\section*{Diameter and weight of sedimented spheres from scaled particle theory}

Identical silica spheres have settled into a single layer on a flat wall under a liquid. The wall is tilted slightly, so the layer is denser downhill. We derive an equation of state for the layer, infer the diameter $\sigma$ and the buoyant weight $G$ of a sphere from three densities, and carry the errors of the data through to both. At each \textbf{Predict}, write down an answer before reading on.

\subsection*{1. Model and data}

The model has three premises. First, the centres stay in one plane parallel to the wall and form a classical system of hard disks of diameter $\sigma$, with the liquid entering through buoyancy alone. Second, the layer is in equilibrium at temperature $T$ and is fluid throughout. Third, the chemical potential at each point is that of a uniform fluid at the local density, plus the potential energy of a sphere there.

Let $\rho$ be the number of centres per area, $P$ the two-dimensional pressure (a force per length), $\beta=1/k_BT$ and $R=\sigma/2$. The area fraction and the compressibility factor are
\begin{equation}
\eta=\frac{\pi\rho\sigma^2}{4},\qquad Z=\frac{\beta P}{\rho}.
\end{equation}
Excess quantities are measured from the ideal gas at the same $\rho$ and $T$, and $m(\eta)=\beta\mu_{\mathrm{ex}}$ denotes the reduced excess chemical potential. The coordinate $x$ runs downhill along a wall tilted by $\theta$, so the potential energy is $-Gx\sin\theta$. Equilibrium then requires
\begin{equation}\label{eq:profile}
\psi\equiv\ln\frac{\rho}{\rho_0}+m(\eta)=C+\frac{x}{\ell},\qquad \ell=\frac{k_BT}{G\sin\theta},
\end{equation}
where $\rho_0$ is a fixed reference density and $C$ is an unknown constant.

The following data are made for the exercise. The temperature is 298 K, the tilt is 0.002 rad, and densities are read at three points spaced by $L=150\,\mu\mathrm{m}$. Their errors are independent, with standard deviations $s_i$; $T$, $\theta$ and $L$ are taken as free of error.

\begin{center}
\begin{tabular}{cccc}
$i$ & $x_i$ & $\rho_i$ ($\mu\mathrm{m}^{-2}$) & $s_i$ ($\mu\mathrm{m}^{-2}$)\\
\hline
1 & $0$ & $0.0126$ & $0.0002$\\
2 & $L$ & $0.0791$ & $0.0004$\\
3 & $2L$ & $0.1315$ & $0.0004$
\end{tabular}
\end{center}

\paragraph{Predict.} Which feature of these numbers carries the diameter?

\medskip
For point particles $m=0$, and Eq.~\eqref{eq:profile} makes the density grow by the same factor in each interval. The data give $\rho_2/\rho_1=6.28$ but $\rho_3/\rho_2=1.66$. The diameter must come from this inequality of the two ratios, and extracting it requires the function $m(\eta)$.

\subsection*{2. The work of making a cavity}

Insert into the uniform fluid a test disk of radius $\lambda R$. It needs a circle of radius $r=(1+\lambda)R$ that is empty of centres. If $p_0$ is the probability of finding such a circle empty, the reversible work of making the cavity, in units of $k_BT$, is $w(\lambda)=-\ln p_0$. At $\lambda=1$ the test disk equals the others, and Widom's insertion theorem gives $m=w(1)$.

\paragraph{Predict.} For which radii can you find $p_0$ without knowing the structure of the fluid?

\medskip
For $r\le R$, two centres cannot both lie inside the circle. The probability that it is occupied then equals the mean number of centres in it, $\pi\rho r^2$, so
\begin{equation}\label{eq:small}
w(\lambda)=-\ln\left[1-\eta(1+\lambda)^2\right],\qquad -1\le\lambda\le0 .
\end{equation}
At the end of this range,
\begin{equation}\label{eq:match}
w(0)=-\ln(1-\eta),\qquad w'(0)=\frac{2\eta}{1-\eta}.
\end{equation}

Just above $r=R$, two centres fit but three do not, and inclusion--exclusion adds to $p_0$ the mean number of pairs inside the circle. A pair of separation $t$ lies inside if the centre of the cavity falls in the overlap of two circles of radius $r$ drawn around the pair. That overlap has area
\begin{equation}\label{eq:lens}
A_r(t)=2r^2\arccos\frac{t}{2r}-\frac{t}{2}\sqrt{4r^2-t^2},
\end{equation}
which vanishes as $(2r-t)^{3/2}$. For a finite pair density at contact, integration over $\sigma<t<2r$ gives a term of order $(r-R)^{5/2}$. The value and slope in Eq.~\eqref{eq:match} therefore carry over to positive $\lambda$.

\paragraph{Predict.} How does $w$ grow for a very large cavity, and what sets the coefficient?

\medskip
The leading work is pressure times area, so $w$ grows as $\beta P\pi R^2\lambda^2=\eta Z\lambda^2$. The approximation that defines scaled particle theory is to use, for all $\lambda\ge0$, the quadratic with this leading term and with the value and slope of Eq.~\eqref{eq:match}:
\begin{equation}\label{eq:quad}
w(\lambda)=-\ln(1-\eta)+\frac{2\eta}{1-\eta}\,\lambda+\eta Z\lambda^2 .
\end{equation}

\subsection*{3. The equation of state}

\paragraph{Predict.} Setting $\lambda=1$ gives one relation between the two unknown functions $m$ and $Z$. Where does a second come from?

\medskip
The Gibbs--Duhem relation at fixed temperature, $dP=\rho\,d\mu$, supplies it. It defines the reduced inverse compressibility $K$ in two equivalent ways:
\begin{equation}\label{eq:GD}
K\equiv\frac{d(\eta Z)}{d\eta}=1+\eta\frac{dm}{d\eta}.
\end{equation}
Inserting $m=w(1)$ from Eq.~\eqref{eq:quad} gives
\begin{equation}
K=1+\frac{\eta}{1-\eta}+\frac{2\eta}{(1-\eta)^2}+\eta K,
\qquad\text{so}\qquad K=\frac{1+\eta}{(1-\eta)^3}.
\end{equation}
Integrate $K$ from $\eta=0$, where the pressure vanishes, to obtain $\eta Z=\eta/(1-\eta)^2$. The excess Helmholtz free energy per particle follows from $\beta a_{\mathrm{ex}}=\int_0^\eta(Z-1)\,d\eta'/\eta'$. The results of scaled particle theory are
\begin{equation}\label{eq:SPT}
Z=\frac{1}{(1-\eta)^2},\qquad \beta a_{\mathrm{ex}}=\frac{\eta}{1-\eta}-\ln(1-\eta).
\end{equation}

\paragraph{Predict.} This $Z$ expands as $1+2\eta+3\eta^2+\cdots$. Do the coefficients agree with the virial series $1+B_2\rho+B_3\rho^2+\cdots$ of hard disks?

\medskip
Mayer's formula makes $B_2$ half the excluded area, $\pi\sigma^2/2$, so $B_2\rho=2\eta$ agrees. The coefficient $B_3$ is one third of the measure of the positions of two disks that overlap each other and a third, fixed disk. With Eq.~\eqref{eq:lens} and an integration by parts,
\begin{equation}
B_3=\frac13\int_0^\sigma A_\sigma(t)\,2\pi t\,dt=\left(\frac{\pi^2}{3}-\frac{\sqrt3\,\pi}{4}\right)\sigma^4 .
\end{equation}
The coefficient of $\eta^2$ is thus $b_3=16/3-4\sqrt3/\pi=3.128$, larger than 3. To adjust it while keeping $B_2$ and the double pole, we adopt as a further premise the form
\begin{equation}\label{eq:family}
Z=\frac{1+c\,\eta^2}{(1-\eta)^2}=1+2\eta+(3+c)\eta^2+\cdots .
\end{equation}
The choice $c=0$ is scaled particle theory. The choice $c=1/8$ is Henderson's equation, whose coefficient is $3.125$. The same free-energy integral, together with $m=\beta a_{\mathrm{ex}}+Z-1$ and Eq.~\eqref{eq:GD}, now gives
\begin{equation}
\beta a_{\mathrm{ex}}=\frac{(1+c)\eta}{1-\eta}-(1-c)\ln(1-\eta),
\end{equation}
\begin{equation}\label{eq:m}
m=-(1-c)\ln(1-\eta)+\frac{(3+c)\eta}{1-\eta}+\frac{(1+c)\eta^2}{(1-\eta)^2},
\end{equation}
\begin{equation}\label{eq:K}
K=\frac{1+\eta+3c\eta^2-c\eta^3}{(1-\eta)^3}.
\end{equation}

\subsection*{4. Inverting the data}

\paragraph{Predict.} Equation~\eqref{eq:profile} holds at three points and contains the unknowns $\sigma$, $\ell$ and $C$. Which combination of the three equations removes both $\ell$ and $C$?

\medskip
The right side is linear in $x$ and the points are equally spaced, so the second difference $\psi_1-2\psi_2+\psi_3$ vanishes. Take as the unknown $u=\eta_3$, the area fraction at the lowest point. The other two area fractions are $q_1u$ and $q_2u$, with $q_1=\rho_1/\rho_3=0.0958$ and $q_2=\rho_2/\rho_3=0.602$. The condition becomes
\begin{equation}\label{eq:D}
D(u)\equiv D_0+m(q_1u)-2m(q_2u)+m(u)=0,
\end{equation}
where $D_0=\ln(q_1/q_2^2)=-1.329$.

\paragraph{Predict.} Could two different diameters satisfy this condition?

\medskip
For $0\le c\le1$, Eq.~\eqref{eq:m} is a power series $\sum_{n\ge1}m_n\eta^n$ with positive coefficients. Hence
\begin{equation}
\frac{D(u)}{u}=\frac{D_0}{u}+\sum_{n\ge1}m_n\left(1+q_1^n-2q_2^n\right)u^{n-1}.
\end{equation}
The first term increases with $u$ because $D_0<0$, and the term $n=1$ is constant. Every later term increases because these data have $q_2^2<1/2$. The ratio $D/u$ therefore rises steadily from $-\infty$ at $u\to0$ to $+\infty$ at $u\to1$, where $m(u)$ diverges. There is one root, and bisection finds it.

The root and the first difference of Eq.~\eqref{eq:profile} give the parameters:
\begin{equation}\label{eq:par}
\sigma=\sqrt{\frac{4u}{\pi\rho_3}},\qquad
\Delta\equiv\frac{L}{\ell}=\frac{\psi_3-\psi_1}{2}=\frac{m(u)-m(q_1u)-\ln q_1}{2},
\end{equation}
and then $G=k_BT/(\ell\sin\theta)$. The two equations of state yield these values.

\begin{center}
\begin{tabular}{lcc}
 & $c=0$ & $c=1/8$\\
\hline
$u=\eta_3$ & $0.509$ & $0.500$\\
$\Delta$ & $3.512$ & $3.499$\\
$\sigma$ ($\mu$m) & $2.219$ & $2.200$\\
$\ell$ ($\mu$m) & $42.7$ & $42.9$\\
$G$ (N) & $4.82 \times 10^{-14}$ & $4.80 \times 10^{-14}$
\end{tabular}
\end{center}

\subsection*{5. How the errors carry through}

\paragraph{Predict.} If $\rho_2$ alone is read too high, does the inferred diameter rise or fall?

\medskip
Work to first order in the relative errors $\epsilon_i=\delta\rho_i/\rho_i$, and write $K_i=K(\eta_i)$. Since $\delta\ln\eta_i=\epsilon_i+2\,\delta\ln\sigma$, Eq.~\eqref{eq:GD} gives
\begin{equation}\label{eq:dpsi}
\delta\psi_i=K_i\epsilon_i+2(K_i-1)\,\delta\ln\sigma .
\end{equation}
The inferred diameter shifts so that the second difference of $\psi$ stays zero. The constant in $K_i-1$ cancels in that difference, leaving
\begin{equation}\label{eq:dsig}
\delta\ln\sigma=-\frac{K_1\epsilon_1-2K_2\epsilon_2+K_3\epsilon_3}{2M}\equiv\sum_i\alpha_i\epsilon_i ,
\end{equation}
with $M=K_1-2K_2+K_3$. This $M$ equals $uD'(u)$, which is positive at the root because $D/u$ has positive slope. A high reading of $\rho_2$ therefore raises the diameter.

For the length $\ell$, use $\delta\ln\ell=-(\delta\psi_3-\delta\psi_1)/(2\Delta)$ and substitute Eqs.~\eqref{eq:dpsi} and \eqref{eq:dsig}:
\begin{equation}\label{eq:dell}
\delta\ln\ell=\frac{K_1(K_3-K_2)\epsilon_1-K_2(K_3-K_1)\epsilon_2+K_3(K_2-K_1)\epsilon_3}{M\Delta}\equiv\sum_i\gamma_i\epsilon_i .
\end{equation}
For Henderson's equation $M=6.05$, and the coefficients and relative standard errors $e_i=s_i/\rho_i$ are as follows.

\begin{center}
\begin{tabular}{cccccc}
$i$ & $\eta_i$ & $K_i$ & $\alpha_i$ & $\gamma_i$ & $e_i$ (\%)\\
\hline
1 & $0.0479$ & $1.22$ & $-0.100$ & $0.501$ & $1.59$\\
2 & $0.301$ & $3.89$ & $0.643$ & $-2.098$ & $0.51$\\
3 & $0.500$ & $12.6$ & $-1.043$ & $1.597$ & $0.30$
\end{tabular}
\end{center}

\paragraph{Predict.} The first density has the largest relative error. Does it contribute most to the error of $\sigma$?

\medskip
It contributes least, because its weight $K_1$ is the smallest. The three contributions $|\alpha_i|e_i$ are 0.16\%, 0.33\% and 0.32\%. For independent errors the mixed products average to zero, so the relative standard errors of the parameters and their correlation coefficient $\kappa$ are
\begin{equation}
e_\sigma^2=\sum_i\alpha_i^2e_i^2,\qquad e_\ell^2=\sum_i\gamma_i^2e_i^2,\qquad
\kappa=\frac{\sum_i\alpha_i\gamma_ie_i^2}{e_\sigma e_\ell}.
\end{equation}
With Henderson's equation the inferred parameters of the model are
\begin{equation}
\sigma=(2.200\pm0.011)\,\mu\mathrm{m},\qquad
\ell=(42.9\pm0.6)\,\mu\mathrm{m}.
\end{equation}
The weight $G=4.80 \times 10^{-14}$ N has the same relative error as $\ell$, namely 1.4\%. The correlation is $\kappa=-0.92$, so an overestimate of the diameter tends to accompany an underestimate of $\ell$ and an overestimate of the weight. Applying the same sum of squares to $\delta\ln u=\epsilon_3+2\,\delta\ln\sigma$ gives $\eta_3=0.500\pm0.004$.

\paragraph{Predict.} Suppose the counting misses the same small fraction of spheres at every point. Which parameters are affected?

\medskip
All $\epsilon_i$ now equal one value $\epsilon$. Equations~\eqref{eq:dsig} and \eqref{eq:dell} give $\sum_i\alpha_i=-1/2$ and $\sum_i\gamma_i=0$. The diameter changes by the fraction $-\epsilon/2$, while $\ell$, $G$ and the area fractions are unchanged, because Eq.~\eqref{eq:D} contains the densities through their ratios alone.

\subsection*{6. Dependence on the equation of state}

\paragraph{Predict.} Can the quality of the fit decide between $c=0$ and $c=1/8$?

\medskip
It cannot: each choice fits three parameters to three densities and leaves no residual. The two diameters nevertheless differ by $1.8\,e_\sigma\sigma$, more than one standard error, whereas the two values of $\ell$ differ by $0.26\,e_\ell\ell$, less than one standard error.

Would the profile between the readings tell the two equations of state apart? The figure shows $\rho(x)$ from Eq.~\eqref{eq:profile} on a logarithmic axis for $c=0$ and $c=1/8$, each with its own fitted $\sigma$, $\ell$ and $C$: both curves pass through the three readings and nearly coincide between them. What carries the diameter is their common bending, for point particles matched to the first two readings would follow the straight line and reach 3.8 times the density read at $x=2L$.

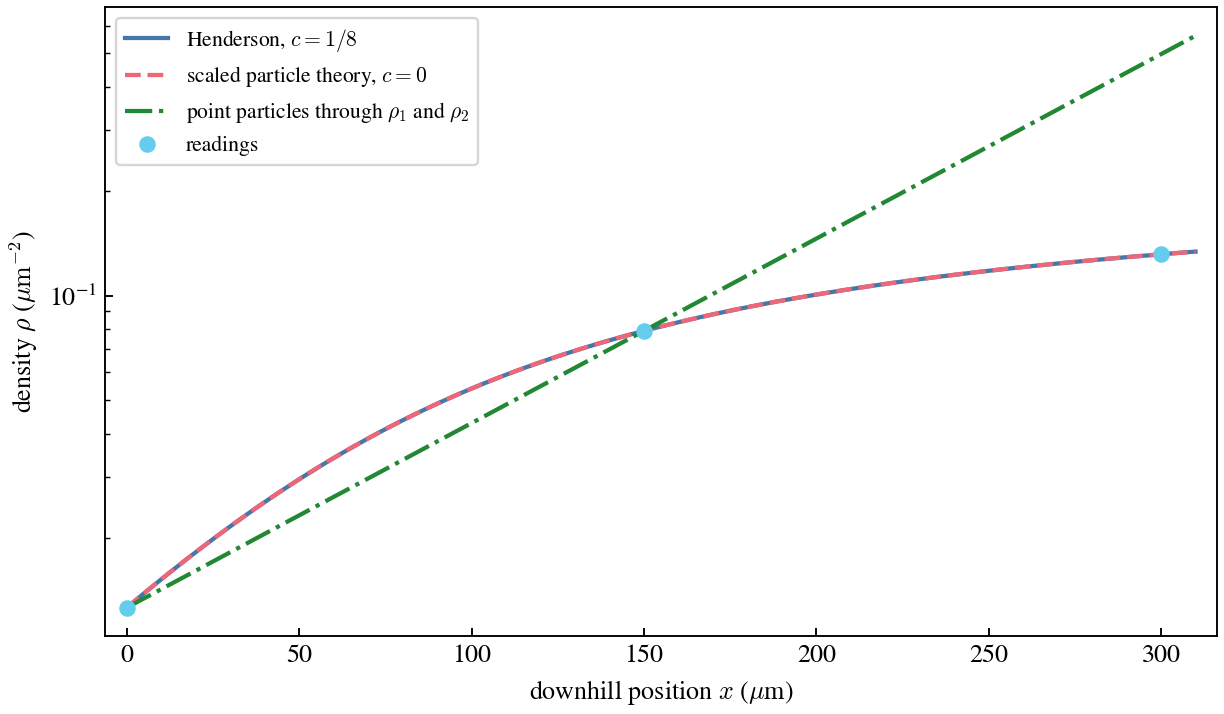

A small change $\delta c$ carries through like an error in the data. It adds $\nu(\eta_i)\,\delta c$ to Eq.~\eqref{eq:dpsi}, where
\begin{equation}
\nu(\eta)=\frac{\partial m}{\partial c}=\ln(1-\eta)+\frac{\eta}{1-\eta}+\frac{\eta^2}{(1-\eta)^2}.
\end{equation}
Keeping the second difference zero at fixed densities gives
\begin{equation}
\frac{\partial\ln\sigma}{\partial c}=-\frac{\nu(\eta_1)-2\nu(\eta_2)+\nu(\eta_3)}{2M},
\end{equation}
which equals $-0.0658$ at $c=1/8$. Raising $c$ from $1/8$ to $b_3-3$, so that Eq.~\eqref{eq:family} reproduces $B_3$, lowers the diameter by 0.020\%, less than a tenth of its standard error. Within the family of Eq.~\eqref{eq:family} and for these data, Henderson's correction thus moves the inferred diameter by more than the statistical error, and the remaining correction of $B_3$ moves it by less.